**Activation energy from nucleation times in a passivated Al line under thermal tension**

**Task**

Given: two groups of passivated Al lines, A and B. Same metal, same current density, different stress-free temperatures. Each line is stressed until a void nucleates at the cathode end.

All data are made for the exercise and rounded as data are. t = geometric mean of the nucleation times, s = thermal tension before the current is switched on.

| Run | Group | T (K) | t (s) | s (MPa) |
|---|---|---|---|---|
| 1 | A | 473 | 1.19 × 10⁶ | 302 |
| 2 | A | 553 | 9.05 × 10⁴ | 181 |
| 3 | B | 473 | 2.54 × 10⁶ | 152 |

Each run has 100 lines. Standard deviation of ln t within a run: 0.30. Standard error of each tension: u = 3 MPa. All errors are independent.

Wanted: critical stress s_c, diffusion activation energy E, stress-free temperature T₀ of group A, and their standard errors.

**Model**

Conventions: tension positive; k = Boltzmann constant; x = distance from the blocked cathode end; electrons flow towards +x.

Premises:
- The line is half-infinite and starts at uniform tension s_T.
- The electron wind acts as a constant stress gradient G > 0.
- Atomic flux ∝ ∂s/∂x + G. It vanishes at x = 0.
- Stress diffuses with K = D B Ω/(kT), where D = D₀ exp(−E/kT), B = effective modulus, Ω = atomic volume.
- G, B, Ω, D₀, E and s_c do not depend on T.
- Lines differ from one another in D₀ alone, with the same distribution in every run.
- s_T is linear in T: ds_T/dT = −M.

Stress equation: ∂s/∂t = K ∂²s/∂x², with ∂s/∂x = −G at x = 0. Solution:

s − s_T = G [2√(Kt/π) exp(−x²/4Kt) − x erfc(x/(2√(Kt)))]

At x = 0 the rise is 2G√(Kt/π). Setting it equal to the gap g = s_c − s_T gives

t = π g²/(4G²K) = C T (s_c − s_T)² exp(E/kT), C = πk/(4G²BΩD₀)

D₀ enters ln t as an additive term. The geometric mean therefore obeys the same law, with the geometric mean of C.

**Apparent activation energy**

Definition: E_app = d ln t/d(1/kT) = −kT² d ln t/dT.

d ln t/dT = 1/T + 2M/(s_c − s_T) − E/(kT²)

**E_app = E − kT − 2kT²M/(s_c − s_T)**

Heating relaxes the tension and widens the gap. This acts against the gain from faster diffusion, so E_app < E for M > 0 and s_T < s_c.

**Step 1: M and T₀ from the tensions of group A**

M = (s₁ − s₂)/(T₂ − T₁) = 1.51 MPa/K

T₀ = T₁ + s₁/M = 673 K, or 400 °C

**Step 2: s_c from two tensions at one temperature**

Runs 1 and 3 share T, C and E. Their ratio leaves the gaps:

ρ = √(t₃/t₁) = (s_c − s₃)/(s_c − s₁) = 1.46

Solve for the gap of run 1:

g₁ = s_c − s₁ = (s₁ − s₃)/(ρ − 1) = 325 MPa

s_c = s₁ + g₁ = 627 MPa

Check on sample history: the linear law puts the tension of group A at 293 K at 574 MPa. This is below s_c, so in the model cooling to that temperature before the test nucleates no void.

**Step 3: E from two temperatures**

Gap of run 2: g₂ = g₁ + s₁ − s₂ = 446 MPa.

Take the logarithm of t₁/t₂ and solve for E:

E = κ [ln(t₁/t₂) + ln(T₂/T₁) + 2 ln(g₂/g₁)], κ = k/(1/T₁ − 1/T₂)

E = 0.948 eV

The plain Arrhenius slope is κ ln(t₁/t₂) = 0.726 eV. The formula for E_app gives 0.728 eV at T₁ and 0.722 eV at T₂. The slope lies between them: it is the average of E_app over 1/T from T₂ to T₁.

**Step 4: errors**

Standard error of each mean ln t: r = 0.30/√100 = 0.030. The budget counts this sampling error and u; rounding is left out. Propagation is to first order.

Write ℓᵢ = ln tᵢ. Differentiate g₁:

δg₁ = a(δs₁ − δs₃) + b(δℓ₁ − δℓ₃), a = 1/(ρ − 1), b = g₁ρ/[2(ρ − 1)]

The factor 1/(ρ − 1) shows why the two groups need clearly different tensions: as s₃ → s₁, ρ → 1 and the error diverges.

*Critical stress.* From s_c = s₁ + g₁:

σ(s_c)² = u²[(1 + a)² + a²] + 2b²r²

Tension part: 12 MPa. Time part: 22 MPa. The time part is the larger.

*Activation energy.* Put P = 2(1/g₁ − 1/g₂). Since δg₂ = δg₁ + δs₁ − δs₂,

δE/κ = δℓ₁ − δℓ₂ − P δg₁ + 2(δs₁ − δs₂)/g₂

g₁ shares the errors of t₁ and s₁, so collect terms before squaring:

σ(E)² = κ² { r²[(1 − Pb)² + 1 + (Pb)²] + u²[(2/g₂ − Pa)² + (2/g₂)² + (Pa)²] }

*Slope M and stress-free temperature.*

σ(M) = √2 u/(T₂ − T₁)

σ(T₀) = u (T₂ − T₁) √(s₁² + s₂²)/(s₁ − s₂)²

**Result**

| Parameter | Value | Standard error |
|---|---|---|
| M (MPa/K) | 1.51 | 0.053 |
| T₀ (K) | 673 | 5.8 |
| s_c (MPa) | 627 | 25 |
| E (eV) | 0.948 | 0.012 |

**Consequence for extrapolation**

Take group A at 373 K. The gap shrinks to g_u = g₁ − M(T₁ − T_u) = 174 MPa. The model gives

t_u = t₁ (T_u/T₁)(g_u/g₁)² exp[(E/k)(1/T_u − 1/T₁)] = 1.37 × 10⁸ s

Scaling t₁ with the exponential of E alone omits the first two factors. It overstates the nucleation time by T₁g₁²/(T_u g_u²) = 4.43. An inferred E must therefore be used together with the inferred s_c and M.

Extrapolation from run 1: the nucleation time of group A is plotted against temperature, once from the full model and once from the exponential of E alone, with E, s_c and M held at their inferred values. The curves meet at T₁ = 473 K and separate on both sides. The exponential alone gives too long a time below T₁ and too short a time above it, where it misses run 2.

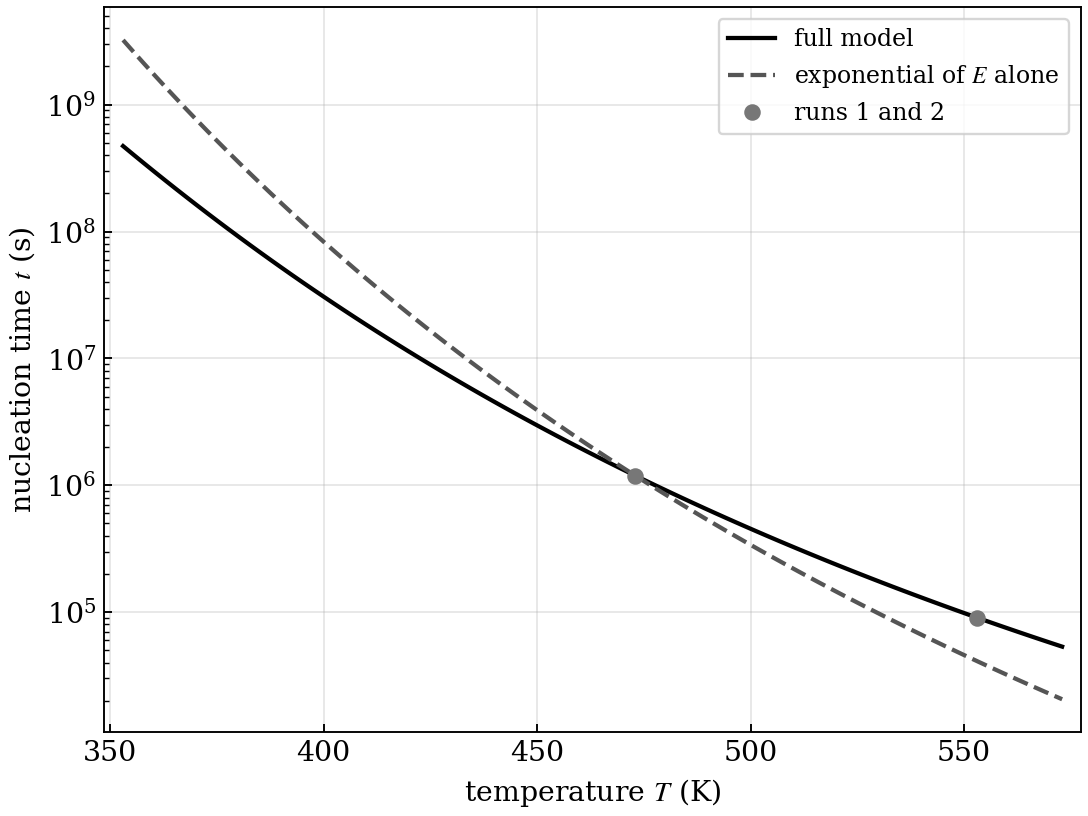

